# Exponential thickening when the whole metal film stores reactant

**The result.** A metal film of thickness $h$ is grown in cycles. Before each metal pulse it holds $N_s$ oxygen atoms per unit area on its surface and $c$ oxygen atoms per unit volume in its interior. The metal pulse consumes all of them, $\nu$ oxygen atoms per deposited metal atom, and each metal atom adds the volume $\Omega$. In the continuum limit the thickness after $n$ cycles is

$$h(n)=\frac{N_s}{c}\left[\exp\!\left(\frac{\Omega c\,n}{\nu}\right)-1\right],\qquad h(0)=0 .$$

The comments below supply the premises, the steps and the error of the limit. The same algebra holds for stored hydrogen if the premises hold for it.

---

**On the word "cycle".** One cycle is an oxygen pulse, a purge, a metal pulse and a purge, in this order. The symbol $h_n$ denotes the thickness after $n$ complete cycles, and $h(n)$ the smooth function of the continuum limit. The premises are:

1. The film is flat, closed and of constant lateral area. Each metal atom occupies the volume $\Omega$, and dissolved oxygen leaves this volume unchanged.
2. Every oxygen pulse restores the same $N_s$ and the same uniform $c$, whatever the thickness.
3. The purges remove no stored oxygen and no metal.
4. The metal pulse uses up the whole store, at $\nu$ oxygen atoms per metal atom, and deposits no metal without stored oxygen. The oxygen pulse removes no metal.
5. The starting surface takes up $N_s$ in the first oxygen pulse and has no storing metal beneath it, so $h_0=0$.

**On what $\nu$ counts.** The number $\nu$ refers to stored oxygen consumed during the metal pulse, divided by the metal atoms that this pulse leaves in the film. Oxygen that arrives from the gas in the next oxygen pulse and burns leftover ligands is not part of the store, so it does not enter $\nu$. Since $\nu$ is a mean over many reaction events, it need not be an integer.

---

**On the balance for one cycle.** At the start of metal pulse $n+1$ the film has thickness $h_n$. Its store per unit area is the surface part plus the interior part,

$$N_s+c\,h_n .$$

Division by $\nu$ gives the metal atoms deposited per unit area, and multiplication by $\Omega$ gives the added thickness:

$$h_{n+1}=h_n+\frac{\Omega}{\nu}\left(N_s+c\,h_n\right).$$

The thickness on the right is $h_n$, not $h_{n+1}$, because metal deposited in this pulse has not yet been through an oxygen pulse. It joins the store in the next cycle.

**On the two parameters that matter.** Define

$$g=\frac{\Omega c}{\nu},\qquad L=\frac{N_s}{c},\qquad a=gL=\frac{\Omega N_s}{\nu}.$$

The product $\Omega c$ is the number of dissolved oxygen atoms per metal atom. Hence $g$ is a pure number: the metal atoms that the oxygen dissolved around one metal atom can deposit. The length $L$ is the thickness at which interior and surface hold equal amounts, since $cL=N_s$. The length $a$ is the thickness added by the surface store alone. The balance becomes

$$h_{n+1}=h_n+g\,(h_n+L).$$

---

**On solving the recurrence before taking any limit.** Add $L$ to both sides:

$$h_{n+1}+L=(1+g)(h_n+L).$$

The shifted thickness $h_n+L$ is therefore multiplied by the same factor in each cycle. Applying this $n$ times from $h_0=0$ gives

$$h_n=L\left[(1+g)^n-1\right].$$

The shift has a direct reading: the surface store acts like an extra layer of storing metal of thickness $L$. With this layer counted, the whole store is proportional to thickness, and so is the growth.

**On "in the continuum limit".** The limit is one of small steps, not of many cycles at a fixed step. Let $\Omega/\nu\to0$ at fixed $N_s$ and $c$, and let $n$ grow so that $s=gn$ stays fixed. Then $L$ is fixed and $g\to0$. One cycle advances $s$ by $g$, and the balance reads

$$\frac{h_{n+1}-h_n}{g}=h_n+L .$$

The left side becomes a derivative with respect to $s$:

$$\frac{dh}{ds}=h+L .$$

Separating the variables and integrating from $h=0$ at $s=0$,

$$\int_0^{h}\frac{dh'}{h'+L}=\ln\!\left(1+\frac{h}{L}\right)=s ,$$

so that $h=L(e^{s}-1)$. Inserting $L=N_s/c$ and $s=\Omega cn/\nu$ gives the stated result. The solved recurrence leads to the same function, because

$$(1+g)^n=\left(1+\frac{s}{n}\right)^n\to e^{s}\qquad(n\to\infty,\ s\ \text{fixed}).$$

**On the error of the limit.** For finite $g>0$ the recurrence is also exponential in $n$, but with the rate $\ln(1+g)$ in place of $g$. These two rates satisfy

$$g-\frac{g^2}{2}<\ln(1+g)<g .$$

For the left inequality, the function $\ln(1+g)-g+g^2/2$ vanishes at $g=0$ and has the derivative $g^2/(1+g)>0$. For the right one, $g-\ln(1+g)$ vanishes at $g=0$ and has the derivative $g/(1+g)>0$.

Now write $\delta=n\,[g-\ln(1+g)]$, so that $0<\delta<ng^2/2$ for $n\ge1$. The difference between the two thicknesses is

$$h(n)-h_n=L\left[e^{gn}-(1+g)^n\right]=L\,e^{gn}\left(1-e^{-\delta}\right).$$

It is positive: the continuum formula overestimates the thickness. Since $1-e^{-\delta}<\delta$, division by $h(n)=Le^{gn}(1-e^{-gn})$ yields

$$\frac{h(n)-h_n}{h(n)}<\frac{ng^2/2}{1-e^{-gn}} .$$

From $e^{gn}>1+gn$ follows $1-e^{-gn}>gn/(1+gn)$, and therefore

$$0<\frac{h(n)-h_n}{h(n)}<\frac{g}{2}\,(1+gn).$$

A small $g$ is thus not sufficient by itself; the product $g^2n$ must be small as well for this bound to be small.

---

**On "growth is not constant per cycle".** The thickness added in cycle $n+1$ is

$$G_n=h_{n+1}-h_n=a+g\,h_n=a(1+g)^n .$$

Successive increments have the ratio $1+g$, which equals 1 under these premises if and only if $c=0$. Each pulse still stops by itself, because the store is finite. Self-limitation within a pulse therefore does not imply a constant increment from cycle to cycle: the store that sets the limit grows with the film.

**On two meanings of growth per cycle.** The increment $G_{n-1}$ belongs to the last cycle. The quotient $h_n/n$ is the mean of $G_0,\dots,G_{n-1}$. As the increments rise, the mean lies below the last increment for every $n\ge2$. A total thickness divided by the number of cycles therefore understates the current increment.

**On reading the parameters from growth data.** The relation $G_n=a+g\,h_n$ is a straight line in the thickness. Its intercept is $a=\Omega N_s/\nu$ and its slope is $g=\Omega c/\nu$. The intercept divided by the slope is $L=N_s/c$, in which $\Omega$ and $\nu$ cancel. Growth data that obey the premises thus fix the ratio of surface to interior storage without knowledge of the reaction stoichiometry. They do not fix $N_s$ and $c$ separately unless $\Omega/\nu$ is known.

**On the limit of no interior storage.** The prefactor $N_s/c$ diverges as $c\to0$, but the bracket vanishes at the same rate. Expanding the exponential,

$$h(n)=an\left(1+\frac{gn}{2}+\frac{(gn)^2}{6}+\dots\right)\to\frac{\Omega N_s}{\nu}\,n\qquad(c\to0).$$

This is linear growth from the surface store. All terms of the series are positive, so the relative excess over linear growth is larger than $gn/2$.

**On a film that is already there.** If the count starts on a closed storing film of thickness $h_0>0$, the shifted recurrence gives $h_n+L=(1+g)^n(h_0+L)$. Its continuum form is

$$h(n)=(h_0+L)\,e^{gn}-L .$$

This is the curve for $h_0=0$, entered late by

$$n_0=\frac1g\ln\!\left(1+\frac{h_0}{L}\right)$$

cycles, because $Le^{gn_0}=h_0+L$. A seed layer changes the position on the curve and leaves its shape unchanged.

---

**On "rapidly exchanged".** Premises 2 and 4 require oxygen to cross the whole film within each pulse. Let it diffuse with a constant diffusivity $D$, and let the substrate at $z=0$ be impermeable.

*Filling.* During the oxygen pulse the thickness $H$ is fixed, and the gas holds the concentration just below the surface at $c$ for a time $t$. The deficit $w=c-u$, with $u$ the local concentration, obeys

$$\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial z^2},\qquad \left.\frac{\partial w}{\partial z}\right|_{z=0}=0,\qquad w(H)=0 .$$

The largest initial deficit is $w=c$, an empty film. The modes that satisfy both boundary conditions are $\cos[(2k+1)\pi z/2H]$ with $k=0,1,2,\dots$. Projecting the constant $c$ on them and averaging over the thickness gives

$$\frac{\bar w}{c}=\sum_{k=0}^{\infty}\frac{8}{(2k+1)^2\pi^2}\,\exp\!\left[-\frac{(2k+1)^2\pi^2Dt}{4H^2}\right].$$

The weights sum to 1, and no exponential exceeds the one with $k=0$. Hence

$$\frac{\bar w}{c}\le\exp\!\left(-\frac{\pi^2Dt}{4H^2}\right).$$

By the maximum principle for the diffusion equation, a smaller initial deficit leaves a smaller final one, so the bound covers partly filled films too.

*Emptying.* During the metal pulse, let the reaction hold the concentration just below the surface at zero for a time $t$. The surface now moves outward. Take $H$ as the thickness at the end of the pulse, and compare with a fixed film of thickness $H$ that starts full at $c$ and has zero concentration at $z=H$. At the moving surface the growing film has zero concentration, while the comparison film has a concentration of at least zero. By the maximum principle the growing film holds no more oxygen than the comparison film at any depth. The oxygen left in it per unit area is thus at most

$$cH\exp\!\left(-\frac{\pi^2Dt}{4H^2}\right).$$

Both conditions are met when $t\gg 4H^2/(\pi^2D)$. The required time grows as the square of the thickness, so pulses of fixed length that suffice for the final film also suffice for all thinner ones.

---

**On numbers: an ultrathin Ru film.** Consider a model Ru film that exchanges its subsurface oxygen in every cycle. The assumed parameters are:

- atomic volume $\Omega$: 0.014 nm$^3$
- surface store $N_s$: 10 nm$^{-2}$
- interior store $c$: 2 nm$^{-3}$
- oxygen atoms per metal atom $\nu$: 4
- diffusivity of oxygen in the film $D$: 10⁻¹² cm$^2$/s

The process has 100 cycles from $h_0=0$, and the surface conditions for filling and emptying each hold for 2 s.

*Parameters of the growth law.* The interior holds $\Omega c$ = 0.0280 oxygen atoms per metal atom. This gives $g$ = 0.00700, $L$ = 5 nm and $a$ = 0.0350 nm.

*Thickness.* The exponent is $gn$ = 0.700, and the continuum formula gives $h(n)$ = 5.07 nm. The recurrence gives $h_n$ = 5.04 nm. The continuum value is higher by 0.48 % of itself, within the derived bound of 0.59 %. The surface store alone would give $an$ = 3.50 nm.

The film thickness $h(n)$ in the continuum limit is plotted against the number of cycles for the assumed interior store $c$ = 2 nm$^{-3}$, for twice this value and for no interior storage, with $N_s$ = 10 nm$^{-2}$, $\Omega$ = 0.014 nm$^3$ and $\nu$ = 4 held fixed. All three curves leave the origin with the same slope, which the surface store sets. Without interior storage the growth stays linear, whereas dissolved oxygen bends the curve upward, more strongly for the larger $c$.

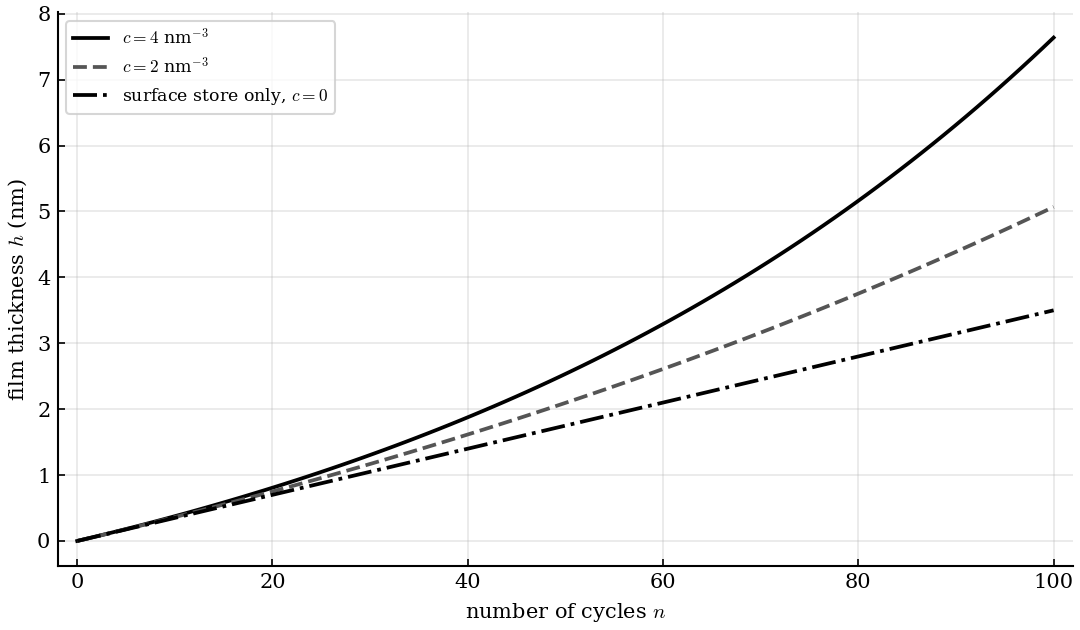

*Growth per cycle.* The increment rises from 0.0350 nm in the first cycle to 0.0698 nm in the last. The mean over all cycles is 0.0504 nm.

*Check of the exchange premise.* With $H=h_n$ at the end of the process, the exponential bound on unfinished filling or emptying is 3.8 × 10⁻⁹. For all earlier cycles $H$ is smaller, and so is the bound.

In this model the film ends up thicker than surface storage alone would make it by a factor of 1.44.